Notes on blocking grain boundaries in yttria-stabilised zirconia, with a wrong attempt and its repair

Setting and conventions

I treat a model memory oxide: a polycrystalline layer of yttria-stabilised zirconia, many grains thick, with grains of no preferred shape or direction. Labelled oxygen exchanges with unlabelled oxygen, so no net charge moves. Every grain is enclosed by boundary material, and the boundaries form one connected network.

The symbols are:
D, D_b: label diffusivity in the grain and in the boundary, both isotropic
c, c_b: label concentration in the grain and in the boundary
s = c_b/c: segregation factor at local equilibrium, taken as constant
g: volume fraction of boundary material

I use u = c in the grains and u = c_b/s in the boundaries. Local equilibrium makes u continuous. The flux is −D∇u in a grain and −s D_b∇u in a boundary, so the two transport coefficients are D and K_b = s D_b. Blocking means K_b < D.

Let K be the coefficient that links the mean flux to the mean gradient of u. The mean label concentration is (1 − g + s g)u when u varies slowly from grain to grain. Label conservation then gives

D_eff = K/(1 − g + s g). (1)

For the numbers I use assumed model parameters: D = 10⁻¹⁰ cm²/s, D_b = 10⁻¹² cm²/s, s = 0.9, grain size d = 50 nm and boundary width δ = 1 nm. Each grain owns half the width of the boundary around it. For a sphere of outer diameter d this gives

g = 1 − (1 − δ/d)³ = 0.0588. (2)

The ratio K_b/D is 0.00900, so the boundaries block.

WRONG ATTEMPT: do not use its result

There is little boundary material, so I treat it as the inclusion and the grain as the matrix. I take a coated sphere with a core of boundary material of radius a and a shell of grain material out to radius b. The core fraction is

a³/b³ = g. (W1)

The label profile is taken as quasi-steady over one sphere, so u obeys Laplace's equation. Under a uniform applied gradient,

core: u = P r cos θ
shell: u = (Q r + R/r²) cos θ.

Continuity of u and of the normal flux at r = a requires

P = Q + R/a³
K_b P = D(Q − 2R/a³).

Hence R = Q a³ β′, with β′ = (D − K_b)/(2D + K_b). I choose the coefficient K_w of the surroundings so that the field outside stays uniform. Matching u and the normal flux at r = b gives

K_w = D(1 − 2gβ′)/(1 + gβ′)
= D[(1 + 2g)K_b + 2(1 − g)D]/[(2 + g)D + (1 − g)K_b]. (W2)

With (1), the attempt ends at D_wrong = 9.21 × 10⁻¹¹ cm²/s, or 0.921 D.

The symptom

I let the boundaries block completely, K_b → 0. Then (W2) gives

K_w → 2(1 − g)D/(2 + g),

which is positive for g < 1. But each grain is enclosed, so label can leave it only through a boundary. With K_b = 0 no label passes from grain to grain, and K must vanish. The attempt lets label travel around the boundaries, through a connected grain phase that this polycrystal does not have.

The faulty line

The fault is (W1), together with the choice of materials that it expresses. The algebra after it is correct for an assembly of coated spheres with boundary material as the cores. A small volume fraction does not make a phase an inclusion. Here the grains are separated and the boundary is connected, so the grain must be the core and the boundary the shell.

Mended derivation

The core is now grain material of radius a, and the shell is boundary material out to b. The core fraction is

a³/b³ = 1 − g. (3)

I write

core: u = A r cos θ
shell: u = (B r + C/r²) cos θ
outside: u = G r cos θ.

At r = a, continuity of u and of the normal flux gives

A = B + C/a³
D A = K_b(B − 2C/a³).

Eliminating A gives C = B a³ β, with β = (K_b − D)/(2K_b + D).

At r = b, the surroundings have coefficient K and must carry the undisturbed field:

G = B + C/b³
K G = K_b(B − 2C/b³).

Since C/b³ = (1 − g)βB, division gives

K = K_b[1 − 2(1 − g)β]/[1 + (1 − g)β]. (4)

Multiplying above and below by 2K_b + D gives

K = K_b[(3 − 2g)D + 2gK_b]/[(3 − g)K_b + gD]. (5)

The coated sphere leaves the outside field unchanged. I can therefore replace the surroundings by more such spheres, of all sizes but with the same g, until they fill the space. The assembly keeps the coefficient K. With (1) and K_b = s D_b,

D_eff = s D_b[(3 − 2g)D + 2g s D_b] / {(1 − g + s g)[(3 − g)s D_b + gD]}. (6)

By the Hashin–Shtrikman theorem for isotropic two-phase mixtures in three dimensions, (5) is the lower bound on K when s D_b < D and the upper bound when s D_b > D. The wrong formula (W2) is the opposite bound. A test against these bounds would therefore not have exposed the slip; the connectivity of the boundaries does.

Checks on the mended result

Complete blocking: for K_b → 0 at fixed g > 0, (5) gives K → 0, as it must.

Thin blocking boundaries: I let g → 0 with K_b/g fixed. Then (5) becomes

1/K = 1/D + g/(3K_b). (7)

For δ/d → 0, (2) gives g → 3δ/d, and the last term becomes δ/(d K_b). This is the series resistance of one boundary width per grain size. For the model parameters (7) gives K = 0.315 D, and (5) gives K = 0.304 D.

Thin fast boundaries: I let g → 0 at fixed s, with g s D_b fixed. Then s g → 0 and s D_b/D → ∞, and (6) becomes

D_eff → D + (2/3)s g D_b. (8)

The Hart value, which places all boundaries parallel to the flux, is D + s g D_b in this limit. Result (8) lies below it by s g D_b/3. In the same limit the wrong formula gives D alone and loses the short circuit.

Size of the error

Subtracting (5) from (W2), with x = K_b/D, gives

(K_w − K)/D = 2g(1 − g)(1 − x)³ / {[(2 + g) + (1 − g)x][(3 − g)x + g]}. (9)

For 0 < g < 1 the sign is that of 1 − x, so the slip overstates transport whenever the boundaries block.

K/D from (5) and K_w/D from (W2) are plotted against x = K_b/D, with g held at 0.0588; the vertical line marks the model layer. As x decreases, K falls towards zero, while K_w levels off at 0.914 D. The curves meet at x = 1, and for fast boundaries K lies above K_w.

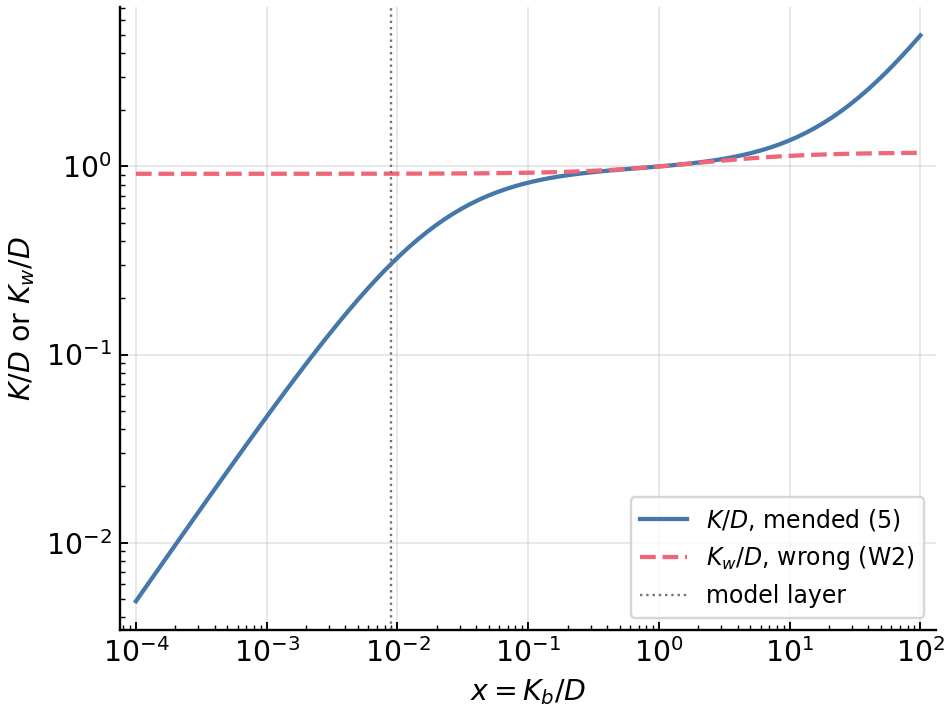

For the model layer, (6) gives D_eff = 3.06 × 10⁻¹¹ cm²/s, or 0.306 D. The wrong attempt gave 0.921 D. It is too high by a factor of 3.01, an excess of 201 %.

At fixed layer thickness, and with the surface held at constant label concentration, the time in the homogenised diffusion equation scales as 1/D_eff. The wrong formula would therefore make each predicted exchange time too short by the same factor.